Counting error of a sputtering yield

A model binary-collision run follows n = 10⁶ D⁺ ions onto molybdenum at an energy well above the sputtering threshold, high enough for one ion to eject two atoms. Each ion starts from the same undamaged target with fresh random numbers, so the numbers Y of atoms ejected per ion are independent and identically distributed. An ion ejects one atom with assumed probability p₁ = 9 × 10⁻⁴ and two with assumed probability p₂ = 5 × 10⁻⁵; otherwise it ejects none. Angle brackets denote means over this distribution. The run's total count N is taken equal to its mean, n⟨Y⟩ = 1000. What is the relative standard error of the yield N/n?

Wrong attempt

The following answer is wrong.

(a) The run delivers N = 1000 sputtered atoms.
(b) Sputtered atoms are independent events, so Var N = ⟨N⟩.
(c) The relative standard error is 1/√N = 3.16 %.

The symptom

Apply the same rule to a target from which every productive ion ejects exactly two atoms. With K productive ions, N is twice K in every run. Doubling a number doubles both its mean and its standard deviation, so N and K have the same relative error. The square-root rule instead gives 1/√⟨K⟩ for the ions and 1/√(2⟨K⟩) for the atoms. It contradicts itself.

The faulty line

Line (b) fails. The independent events are the ion impacts. Two atoms ejected by one ion enter the count together, and their joint arrival adds variance that (b) omits.

Mended derivation

For a fixed number of ions, N = Y₁ + Y₂ + … + Yₙ. The covariances between different ions vanish, hence

Var N = n Var Y = n(⟨Y²⟩ − ⟨Y⟩²).

Dividing the standard deviation of N by its mean n⟨Y⟩ gives the relative standard error of the yield:

δ = √(Var Y / n) / ⟨Y⟩.

In a beam experiment the number M of arriving ions may itself fluctuate. Let M be Poisson distributed with mean μ and independent of the Y values. At given M the count has mean M⟨Y⟩ and variance M Var Y. The law of total variance, with Var M = μ, gives

Var N = μ Var Y + μ⟨Y⟩² = μ⟨Y²⟩,

and therefore

Var N / ⟨N⟩ = ⟨Y²⟩ / ⟨Y⟩.

Since Y is a non-negative integer, Y² ≥ Y. This ratio is therefore at least 1, and it equals 1 only if no ion ejects more than one atom. For fixed n the ratio is smaller by ⟨Y⟩, because the arrival noise is absent.

Size of the error

The assumed probabilities give

⟨Y⟩ = p₁ + 2p₂ = 0.00100,
⟨Y²⟩ = p₁ + 4p₂ = 0.00110.

The simulation has fixed n, so

δ = 3.32 %,

against 3.16 % from the wrong attempt. The slip understates the standard error by 4.6 % of its correct value.

The correct standard error δ is compared with the square-root rule 1/√N as the share w = 2p₂/⟨Y⟩ of sputtered atoms that leave in pairs varies, with n = 10⁶ and ⟨Y⟩ = 0.00100 held fixed. The two nearly agree when no atoms leave in pairs, but δ rises to 4.47 % when all of them do, while the rule stays at 3.16 %. The vertical line marks the assumed probabilities, for which w = 0.10.

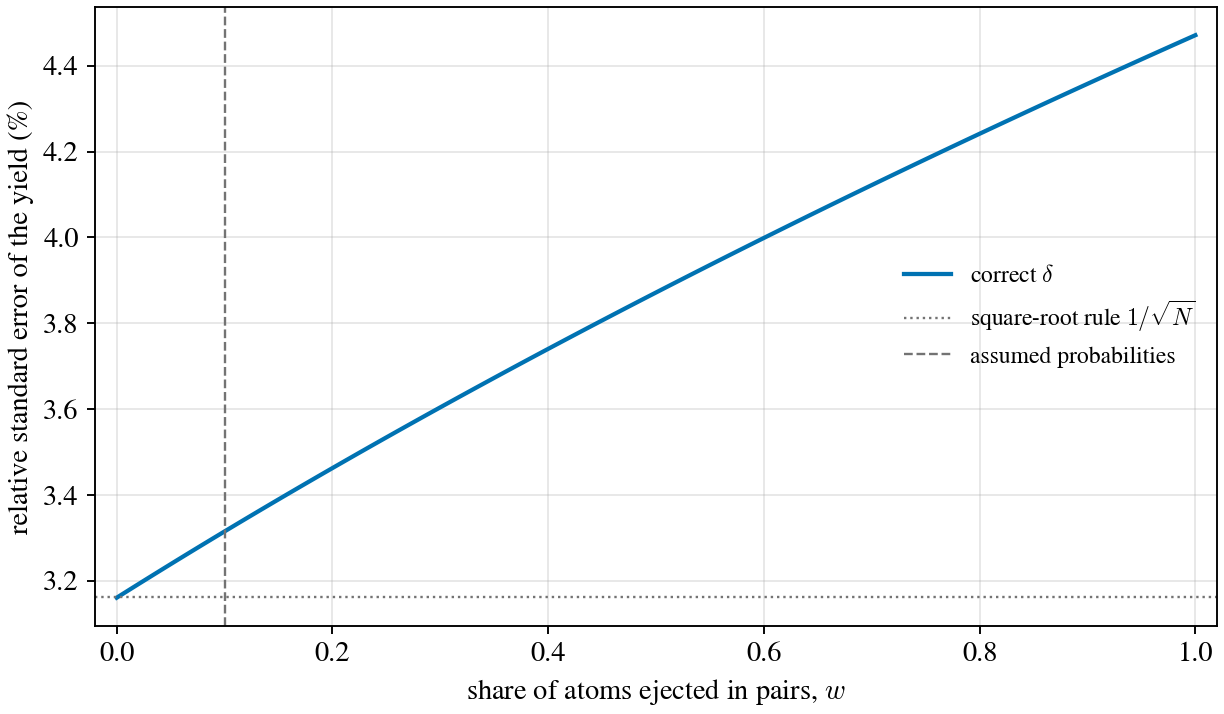

The number of ions needed for a prescribed δ is Var Y / (δ²⟨Y⟩²), whereas the slip gives 1/(δ²⟨Y⟩). The correct run is longer by the factor Var Y / ⟨Y⟩ = 1.099. With Poisson arrivals the variance-to-mean ratio would be ⟨Y²⟩ / ⟨Y⟩ = 1.100. These figures belong to the assumed ejection probabilities, not to measured molybdenum.